Dear colleague,

You asked how much clock skew must remain between neighbouring tiles of a wafer-scale processor array if we are free to draw any clock tree we like. The answer is a lower bound that grows in proportion to the number of tiles along one edge. If worst-case skew is at least $b$ times the separation along the tree, then some pair of neighbours in an $n\times n$ array with tile pitch $a$ has a worst-case skew of at least $b\,(n-1)\,a$. I derive this below, construct a tree that shows how little the length bound could be improved, and then put numbers in for a model wafer.

\textbf{What is assumed about the array and the tree.} The clock input of each tile, which I call a cell, sits at a point of a square lattice with pitch $a$. There are $n$ rows and $n$ columns, with $n\ge 2$. Two cells communicate if they are nearest neighbours in a row or in a column. One clock source drives all cells through a finite tree of wires, which may contain buffers. Every cell is a vertex of the tree, and so are the source and all branch points. Wires may cross in different metal layers without being connected. Positions are measured in the plane of the wafer.

For two vertices $u$ and $v$, let $d(u,v)$ be the length of the unique tree path between them. I write $|u-v|$ for their straight-line distance in the plane. A wire cannot be shorter than the straight line between its ends, so
\begin{equation}
d(u,v)\ \ge\ |u-v| .
\label{eq:wire}
\end{equation}
The whole geometric argument rests on this inequality and on the absence of loops in a tree.

\textbf{From delay variation to skew.} Let a stretch of tree of length $\ell$, with its buffers included, have a delay that may lie anywhere between $(\mu-\delta)\ell$ and $(\mu+\delta)\ell$, where $0<\delta<\mu$. Here $\mu$ is the nominal delay per length and $\delta$ is the half-width of its variation. Stretches that share no wire vary independently within these limits.

Take two cells $u$ and $v$. Their routes from the source coincide up to a last common vertex and then separate. Let the separate parts have lengths $h_u$ and $h_v$, so that
\begin{equation}
d(u,v)=h_u+h_v .
\label{eq:sumlength}
\end{equation}
The same clock edge travels through the common part for both cells, so that delay cancels from the difference of the arrival times $t_u$ and $t_v$. Define the worst-case skew $W(u,v)$ as the largest value of $|t_u-t_v|$ that the delay limits allow. Suppose $h_u\ge h_v$; otherwise exchange the names. The difference $t_u-t_v$ is largest when the branch to $u$ is as slow as allowed and the branch to $v$ is as fast as allowed:
\begin{equation}
(\mu+\delta)h_u-(\mu-\delta)h_v
=\mu(h_u-h_v)+\delta(h_u+h_v).
\label{eq:corner}
\end{equation}
The largest value of $t_v-t_u$ is $-\mu(h_u-h_v)+\delta(h_u+h_v)$, which is no larger. Hence, for either order of the lengths,
\begin{equation}
W(u,v)=\mu\,|h_u-h_v|+\delta\,d(u,v)\ \ge\ \delta\,d(u,v).
\label{eq:skew}
\end{equation}
This is the stated skew condition with $b=\delta$, a time per length. If you make the two branches equally long, the term with $\mu$ vanishes, but the term with $\delta$ stays. Matching the lengths therefore does not remove the skew that we are about to bound.

It remains to show that no tree can keep all neighbouring cells close together along its wires. Let $s$ be the largest tree separation of any communicating pair:
\begin{equation}
s=\max_{\mathrm{neighbours}\ u,v} d(u,v).
\label{eq:sdef}
\end{equation}
The claim is
\begin{equation}
s\ \ge\ (n-1)\,a .
\label{eq:claim}
\end{equation}

\textbf{The cells on the edge of the array.} The proof needs just the cells on the perimeter. Their number is the number of all cells minus the number of interior cells:
\begin{equation}
N=n^2-(n-2)^2=4(n-1).
\label{eq:perimeter}
\end{equation}
Walk once around the perimeter. Each step goes from one cell to a communicating neighbour, and there are $N$ such steps. Each step lies on one of the four sides of a square whose side length is
\begin{equation}
L=(n-1)\,a .
\label{eq:side}
\end{equation}

\textbf{A balanced vertex of the tree.} If we delete a vertex $p$, the rest of the tree falls into separate pieces, which I call the branches at $p$. I need a vertex for which no branch contains more than $N/2$ perimeter cells. Here is a way to find one.

Start at any vertex. If no branch there contains more than $N/2$ perimeter cells, stop. Otherwise exactly one branch does, since two such branches would contain more than $N$ perimeter cells together. Step to the adjacent vertex in that heavy branch and repeat the test.

This walk never turns straight back. To see this, suppose it has stepped from $q$ to $q'$. Seen from $q'$, the branch that contains $q$ consists of everything outside the heavy branch just entered. It therefore holds fewer than $N/2$ perimeter cells and cannot be the next heavy branch. A walk on a tree that never turns straight back cannot revisit a vertex, because a revisit would require a loop. The tree is finite, so the walk stops. Let $p$ be the vertex where it stops, and let $P$ be its position in the plane. By construction,
\begin{equation}
\mbox{each branch at } p \mbox{ contains at most } \frac{N}{2}=2(n-1)
\mbox{ perimeter cells.}
\label{eq:balance}
\end{equation}

\textbf{Steps that cross the balanced vertex.} Call a step of the perimeter walk, from cell $u$ to cell $v$, a crossing step if the tree path between $u$ and $v$ contains $p$. This includes the case in which $u$ or $v$ is itself the vertex $p$. If a step is not a crossing step, both its cells lie in the same branch at $p$, since a path between different branches has to pass through $p$.

For a crossing step, the path splits at $p$ into two parts, and the definition of $s$ gives
\begin{equation}
d(u,p)+d(p,v)=d(u,v)\le s .
\label{eq:split}
\end{equation}
Let $M=(u+v)/2$ be the midpoint of the step in the plane. The triangle inequality, followed by (\ref{eq:wire}) and (\ref{eq:split}), gives
\begin{equation}
|M-P|
=\frac{|(u-P)+(v-P)|}{2}
\le\frac{|u-P|+|v-P|}{2}
\le\frac{d(u,p)+d(p,v)}{2}
\le\frac{s}{2}.
\label{eq:disc}
\end{equation}
Thus the midpoints of all crossing steps lie in a single disc of radius $s/2$ around $P$. This is where the wiring lengths meet the geometry of the wafer: short tree paths would force every crossing step into one small region.

\textbf{Why the disc cannot be small.} Suppose, contrary to (\ref{eq:claim}), that $s<L$. Two points in the disc are at most $s$ apart, and hence less than $L$ apart. A point on the left side of the square and a point on the right side are at least $L$ apart, and the same holds for the top and bottom sides. The crossing steps therefore cannot occur on both the left and right sides, nor on both the top and bottom sides.

It follows that at least one vertical side and at least one horizontal side have no crossing step. Choose one of each. These two sides meet at a corner and form a continuous chain of cells. Each side holds $n$ cells and the corner cell belongs to both, so the chain contains
\begin{equation}
n+n-1=2n-1
\label{eq:chain}
\end{equation}
cells. No step along this chain is a crossing step. Neighbour by neighbour, all its cells are thus in the same branch at $p$. That branch contains at least $2n-1$ perimeter cells, whereas (\ref{eq:balance}) allows at most $2n-2$. This contradiction rules out $s<L$ and proves (\ref{eq:claim}).

\textbf{The skew bound.} Choose a perimeter pair with the largest tree separation among perimeter pairs. The proof used $s$ as an upper limit for perimeter steps alone, so it applies equally if the maximum in (\ref{eq:sdef}) is taken over those steps. The chosen pair therefore has $d(u,v)\ge(n-1)a$, and (\ref{eq:skew}) gives
\begin{equation}
\max_{\mathrm{neighbours}\ u,v}W(u,v)
\ \ge\ b\,(n-1)\,a,\qquad b=\delta .
\label{eq:result}
\end{equation}
For $n\ge2$ we have $n-1\ge n/2$, so the right-hand side is at least $b\,n\,a/2$. With unit pitch this is a worst-case skew of order $b\,n$ or more.

Two consequences may help you plan a measurement. First, for any given tree, a pair that satisfies the bound can be found among the $4(n-1)$ neighbouring pairs on the perimeter. Which pair it is depends on the tree, but you can identify it from wire lengths before measuring any delay. Second, (\ref{eq:result}) bounds the largest difference permitted by the delay limits. One particular wafer, with one particular set of delays, may show a smaller difference at that pair.

\textbf{A tree that nearly meets the length bound.} Now consider a comb. Run one straight vertical wire, the spine, through the centre of the array. For odd $n$ it passes through the middle column, and for even $n$ it runs midway between the two central columns. Connect the cells of each row by one straight horizontal wire that joins the spine where they meet. Rows have no other connection, so this is a tree.

Neighbours in the same row are separated by a tree length $a$. Neighbours in the same column, at horizontal distance $x$ from the spine, are connected by a path that runs along one row to the spine, along the spine by one pitch, and back along the next row:
\begin{equation}
d=2x+a,\qquad 0\le x\le\frac{(n-1)a}{2}.
\label{eq:comb}
\end{equation}
The largest value is $na$, reached in the outermost columns. If $s_{\min}$ denotes the smallest value of $s$ that any tree can achieve, the proof and the comb together give
\begin{equation}
(n-1)\,a\ \le\ s_{\min}\ \le\ n\,a .
\label{eq:sandwich}
\end{equation}
A cleverer layout can thus shorten the comb's largest neighbour separation by at most one tile pitch.

We can also find the comb's worst-case skew. Place the clock source on the spine at the junction with one of the rows. For neighbours in the same column, the two routes separate at the junction of the row nearer the source, so their separate lengths are $x+a$ and $x$. Inserting these into (\ref{eq:skew}) gives $\mu a+\delta(2x+a)$. For neighbours in the same row the separate lengths add up to $a$, and their difference is at most $a$, so the skew is at most $(\mu+\delta)a$. The maximum over all communicating pairs is therefore
\begin{equation}
W_{\mathrm{comb}}=(\mu+\delta n)\,a .
\label{eq:combskew}
\end{equation}
At fixed $\mu$, $\delta$ and $a$, this also grows linearly with $n$. The order of growth in (\ref{eq:result}) therefore cannot be raised for this delay model.

\textbf{What the skew costs in clock period.} Suppose data leave a register in cell $u$ on one clock edge and must be captured in cell $v$ on the next. Let $D$ be the time needed for the register output, the logic, the data wire and the setup of the receiving register together. With clock period $T$, correct capture requires
\begin{equation}
t_u+D\le t_v+T .
\label{eq:setup}
\end{equation}
Let data travel both ways between neighbours with the same $D$, and demand correct capture for every allowed set of clock delays. Condition (\ref{eq:setup}) must then hold for the worst difference of either sign, so $T\ge D+W(u,v)$ for every communicating pair. With (\ref{eq:result}) this becomes
\begin{equation}
T\ \ge\ D+\delta\,(n-1)\,a .
\label{eq:period}
\end{equation}
This is a necessary condition for every clock tree under the stated premises.

\textbf{Numbers for a model wafer.} Take an array of $81$ by $81$ square processor tiles with a pitch of $2.5$ mm. The tiles fill a square with a diagonal of $286$ mm, which fits on a wafer of diameter $300$ mm. For the clock tree I use an assumed nominal delay of $\mu=60$ ps/mm and an assumed variation of $\delta=3$ ps/mm to either side. The data delay between neighbours is an assumed $D=0.4$ ns. The results below belong to this model.

From (\ref{eq:result}), every clock tree has a neighbouring pair whose worst-case skew is at least
\begin{equation}
\delta\,(n-1)\,a=600\ \mathrm{ps}.
\label{eq:number}
\end{equation}
Such a pair can be found among the $320$ neighbouring pairs on the perimeter. For comparison, the comb has a worst-case skew of $757.5$ ps by (\ref{eq:combskew}). Condition (\ref{eq:period}) then requires a clock period of at least $1$ ns, whichever tree you choose.

The number $n$ of tiles along an edge is varied in the figure, which shows the worst-case skew between neighbours for the comb and the lower bound for any tree, with $a=2.5$ mm, $\mu=60$ ps/mm and $\delta=3$ ps/mm held fixed. Both rise linearly with the same slope, and the comb stays above the bound by a constant $(\mu+\delta)a=157.5$ ps.

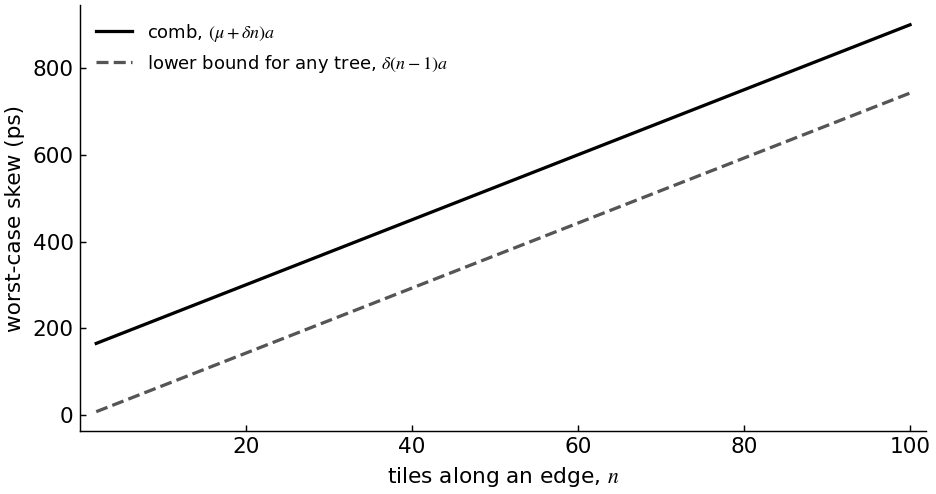

If you want a period of $0.5$ ns with the same pitch and delays, solve (\ref{eq:period}) for the edge length of the array:
\begin{equation}
n\ \le\ 1+\frac{T-D}{\delta a}.
\label{eq:maxsize}
\end{equation}
The largest whole number that satisfies this is $n=14$. In this model, a square array with more than $14$ tiles along an edge cannot meet that period with any single clock tree, if neighbours exchange data on successive clock edges.